# Gel onset and minimum loading of a bisazide-rubber resist at 405 nm

A bisazide links two rubber chains when both of its azide groups have photolysed and both nitrenes have bound to rubber. For an initial bisazide concentration $c$, the concentration of such links after a fluence $E$ is

$$X(E)=c\,p^2\left(1-e^{-kE}\right)^2 ,$$

and the film gels when $X$ exceeds $\rho/(2M_w)$. No finite dose can achieve this unless

$$c>c_{\min}=\frac{\rho}{2p^2M_w}.$$

Two derivations follow. The first follows chains through the finished network and uses probabilities. The second follows concentrations and the weight-average molar mass as the dose increases.

## Symbols and shared premises

| Symbol | Meaning |
|---|---|
| $c$ | bisazide molecules before exposure, in moles per film volume |
| $\rho$ | mass of rubber per film volume |
| $M$, $w(M)$ | molar mass of a chain before exposure, and its mass-fraction distribution |
| $M_w$ | weight-average molar mass before exposure, $\int M\,w(M)\,dM$, taken as finite |
| $E$ | local fluence, in energy per area |
| $k$ | photolysis constant of one azide group, in area per energy |
| $p$ | probability that a nitrene binds to rubber, with $0<p\le1$ |
| $X$ | bisazides with both ends bound to rubber, in moles per film volume |

Both derivations use these premises:

- The fluence is the same at every depth of the film.
- The two azides of a molecule photolyse independently, with the same $k$.
- Each nitrene binds to rubber with probability $p$, independently of its partner. Otherwise it ends without a bond to rubber.
- A bound end sits at a random point of the rubber, so it selects a chain with probability proportional to that chain's mass. The two ends of a molecule select their points independently.
- Exposure neither cuts chains nor joins them in any other way.
- The sample is unboundedly large, and the mass of the bisazide is not counted in the chain masses.

### The photolysis constant

Let $\sigma$ be the absorption cross-section of one azide group at the exposure wavelength, $\phi$ its quantum yield of photolysis, and $h\nu$ the photon energy. A fluence increment $dE$ brings $dE/(h\nu)$ photons per area. An intact azide therefore photolyses with probability $\phi\sigma\,dE/(h\nu)$, which gives

$$k=\frac{\phi\,\sigma}{h\nu}.$$

The probability that an azide is still intact obeys $dS/dE=-kS$ with $S(0)=1$, so $S=e^{-kE}$.

## Route 1: following chains through the network

### One azide end

An azide end is bound to rubber after fluence $E$ if it has photolysed and its nitrene has bound. The probability of this is

$$q(E)=p\left(1-e^{-kE}\right).$$

The film contains $2c$ azide ends per volume, in moles, of which $2cq$ are bound.

### Links leaving one chain

The bound ends are shared among the chains in proportion to mass. A chain of molar mass $M$ therefore carries on average

$$\lambda(M)=\frac{2cq}{\rho}\,M$$

bound ends. In a large sample many independent ends each have a small chance of landing on this chain, so their number follows a Poisson distribution with mean $\lambda(M)$.

A bound end leads to another chain if the far end of the same bisazide is also bound. This has probability $q$. The mean number of links leaving the chain is

$$q\,\lambda(M)=bM,\qquad b=\frac{2cq^2}{\rho}.$$

### The branching process

Choose a small piece of rubber at random. Its chain has molar mass $M$ with weight $w(M)$. Follow every link that leaves this chain. Each link arrives at a chain that is again selected by mass, hence with the same weight $w(M)$.

The remaining bound ends on the new chain belong to other bisazides. Their number is independent of the end by which the chain was reached, so it has the same Poisson distribution as before. Each chain therefore starts new links by the same rule, and the mean number of onward links per chain is

$$m=\int w(M)\,bM\,dM=bM_w=\frac{2cq^2M_w}{\rho}.$$

The weight average appears here because chains are reached in proportion to their mass.

### When the cluster becomes unbounded

Let $s$ be the probability that the cluster found in this way is finite. A bound end does not spoil finiteness if its far end is unbound, with probability $1-q$, or if it leads to a finite branch, with probability $qs$. For a Poisson number of ends with mean $\lambda$, the probability that all of them are harmless is

$$\exp\{-\lambda[1-(1-q+qs)]\}=\exp[-\lambda q(1-s)].$$

Averaging over the chain reached gives

$$s=G(s),\qquad G(s)=\int w(M)\,e^{-bM(1-s)}\,dM .$$

By the extinction theorem for branching processes, $s$ is the smallest solution in the interval from 0 to 1. The function $G$ has four properties for $b>0$:

1. $G(0)>0$.
2. $G(1)=1$.
3. $G'(1)=bM_w=m$.
4. $G$ is strictly convex.

If $m\le1$, the convex curve lies above its tangent at $s=1$. For $s<1$ this means $G(s)>1-m(1-s)\ge s$, so the smallest solution is $s=1$ and all clusters found are finite.

If $m>1$, then $G(s)<s$ just below $s=1$, while $G(0)>0$. The curves $G(s)$ and $s$ must cross between 0 and 1. A randomly chosen piece of rubber then has a positive probability of belonging to an unbounded cluster, which is the gel.

The onset is therefore $m=1$:

$$\frac{2c\,p^2M_w}{\rho}\left(1-e^{-kE}\right)^2=1 .$$

At any finite dose the bracket is below 1. If $2cp^2M_w/\rho\le1$, then $m$ stays below 1 at every finite dose. If $2cp^2M_w/\rho>1$, the bracket rises continuously towards 1 and $m$ crosses 1 at a finite dose. This proves the minimum loading $c_{\min}=\rho/(2p^2M_w)$.

## Route 2: following the dose

### Concentrations of the intermediates

Let $a$ be the concentration of bisazides with both azides intact. Let $g$ be the concentration of those with one end bound to rubber and the other azide intact. A bisazide that has lost one end without binding can no longer form a link, so it needs no equation. The others obey

$$\frac{da}{dE}=-2ka,\qquad \frac{dg}{dE}=2kp\,a-kg,\qquad \frac{dX}{dE}=kp\,g,$$

with $a(0)=c$ and $g(0)=X(0)=0$. The factor 2 counts the two azides of an intact molecule.

The first equation gives $a=c\,e^{-2kE}$. Multiplying the second by $e^{kE}$ gives

$$\frac{d}{dE}\left(g\,e^{kE}\right)=2kpc\,e^{-kE},$$

and integration from zero dose gives

$$g=2pc\,e^{-kE}\left(1-e^{-kE}\right).$$

For the third equation, set $u=1-e^{-kE}$, so that $du=k\,e^{-kE}dE$. Then

$$X=2p^2c\int_0^{u}u'\,du'=c\,p^2\left(1-e^{-kE}\right)^2 .$$

The onset is quadratic. At low dose $g\approx2pc\,kE$, and links form at a rate proportional to $g$, so

$$X\approx c\,p^2k^2E^2\qquad(kE\ll1).$$

The first bound end prepares a link, and the second completes it.

### Growth of the weight-average molar mass

Let $n_i$ be the molar concentration of clusters with molar mass $M_i$, where single chains count as clusters. Define

$$\rho=\sum_i n_iM_i,\qquad Z=\sum_i n_iM_i^2,\qquad W=\frac{Z}{\rho}.$$

Here $W$ is the weight-average molar mass of the clusters, and $W=M_w$ before exposure.

A link between clusters of molar masses $M_i$ and $M_j$ replaces $M_i^2+M_j^2$ by $(M_i+M_j)^2$. The sum of squares grows by $2M_iM_j$.

The two ends select their clusters independently and in proportion to mass. Each selected cluster has mean molar mass $W$, so the mean growth per link is $2W^2$. The probability that both ends select the same cluster is the sum of the squared mass shares of the individual clusters. That sum equals $W$ divided by $N_A$ times the total rubber mass, and it vanishes in an unbounded sample while $W$ is finite. Hence

$$\rho\,\frac{dW}{dX}=2W^2 .$$

Separating the variables and integrating from $X=0$ gives

$$\frac1W=\frac1{M_w}-\frac{2X}{\rho},\qquad W=\frac{M_w}{1-2XM_w/\rho}.$$

The average diverges when

$$X=\frac{\rho}{2M_w}.$$

Inserting $X(E)$ gives the gel condition $c\,p^2(1-e^{-kE})^2=\rho/(2M_w)$. Since $X<cp^2$ at every finite dose, the divergence is reached at a finite dose if and only if $cp^2>\rho/(2M_w)$. This is again $c>c_{\min}$.

### Cross-check between the routes

The branching process gives $W$ below the onset as well. The first chain has mean molar mass $M_w$, and generation $j$ contains on average $m^j$ chains, each with mean molar mass $M_w$. The sum is

$$W=M_w\left(1+m+m^2+\dots\right)=\frac{M_w}{1-m}\qquad(m<1).$$

With $m=2XM_w/\rho$ this is the result of the moment equation.

## Gel dose and numbers at 405 nm

Solving the onset condition for the dose gives, for $c>c_{\min}$,

$$E_{\mathrm{gel}}=-\frac1k\ln\left(1-\sqrt{\frac{c_{\min}}{c}}\right).$$

The square root is the fraction of azides that have photolysed at the gel point. The quadratic low-dose law gives instead

$$E_{\mathrm{quad}}=\frac1k\sqrt{\frac{c_{\min}}{c}} .$$

Because $-\ln(1-r)>r$ for $0<r<1$, the quadratic law underestimates the gel dose.

The following values describe a model resist. All of its parameters are assumed:

- absorption cross-section per azide at 405 nm: $\sigma=$ 8 × 10⁻¹⁸ cm²
- quantum yield: $\phi=$ 0.4
- binding probability: $p=$ 0.5
- rubber concentration: $\rho=$ 900 kg/m³
- weight-average molar mass: $M_w=$ 100 kg/mol

They give $k=$ 6.52 cm²/J. The gel point requires a link concentration of 4.50 mol/m³, and the minimum loading is $c_{\min}=$ 18 mol/m³.

| $c$ (mol/m³) | $c/c_{\min}$ | $E_{\mathrm{gel}}$ (mJ/cm²) | $E_{\mathrm{quad}}$ (mJ/cm²) |
|---|---|---|---|
| 20 | 1.11 | 455 | 145 |
| 30 | 1.67 | 228 | 119 |
| 60 | 3.33 | 122 | 84.0 |
| 120 | 6.67 | 75.1 | 59.4 |

At a loading of 15 mol/m³ the mean number of onward links approaches 0.833 at unlimited dose. This is below 1, so the model film does not gel at any dose.

For a chosen gel dose, the onset condition gives the loading directly:

$$c=\frac{c_{\min}}{\left(1-e^{-kE}\right)^2}.$$

A target of 100 mJ/cm² requires 78.4 mol/m³ in this model.

The loading $c$ required for gelation is plotted against the chosen gel dose $E$, with $k=$ 6.52 cm²/J, $p=$ 0.5, $\rho=$ 900 kg/m³ and $M_w=$ 100 kg/mol held fixed. The full condition levels off towards $c_{\min}$ at high dose and never reaches it. The quadratic law lies below it throughout and drops under $c_{\min}$ beyond 153 mJ/cm², where it wrongly predicts gelation at loadings that cannot gel.

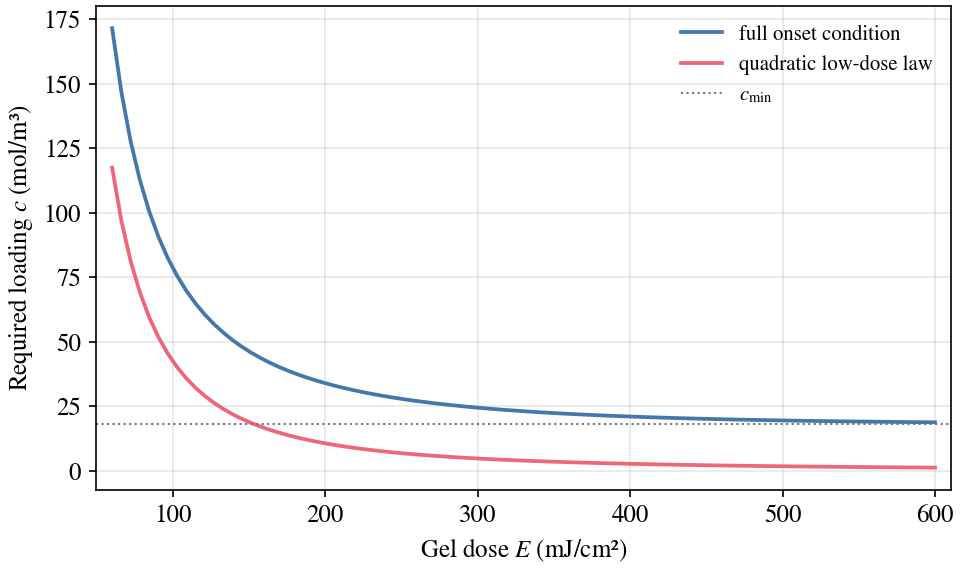

The wavelength enters through $k$. If $p$ is the same at two wavelengths, the minimum loading is the same at both, and the gel doses at a given loading are in the inverse ratio of the two values of $k$.

## What each route assumes

Both routes rest on the shared premises listed at the start. They use them differently.

**Route 1** needs:

- the state of each azide end at the chosen dose, described by the single probability $q$; the order in which links formed does not enter;
- independence of the two ends of a bisazide, so that a bound end continues to another chain with probability $q$;
- many independent ends and small individual chances, which give the Poisson distribution;
- the extinction theorem for branching processes.

It defines the gel as an unbounded cluster that contains a randomly chosen piece of rubber with positive probability.

**Route 2** needs:

- first-order photolysis at every stage of the exposure, with the same $k$ for the second azide after the first has bound;
- binding or loss of each nitrene before the dose has changed appreciably, so that no equation for free nitrenes is required;
- mass-proportional selection of clusters at every stage, so that the mean of $M_iM_j$ factorises into $W^2$;
- sums over clusters that equal their mean values in the unbounded sample.

It defines the gel point as the divergence of the weight-average molar mass. The cross-check shows that this divergence falls at $m=1$, where Route 1 places the first unbounded cluster.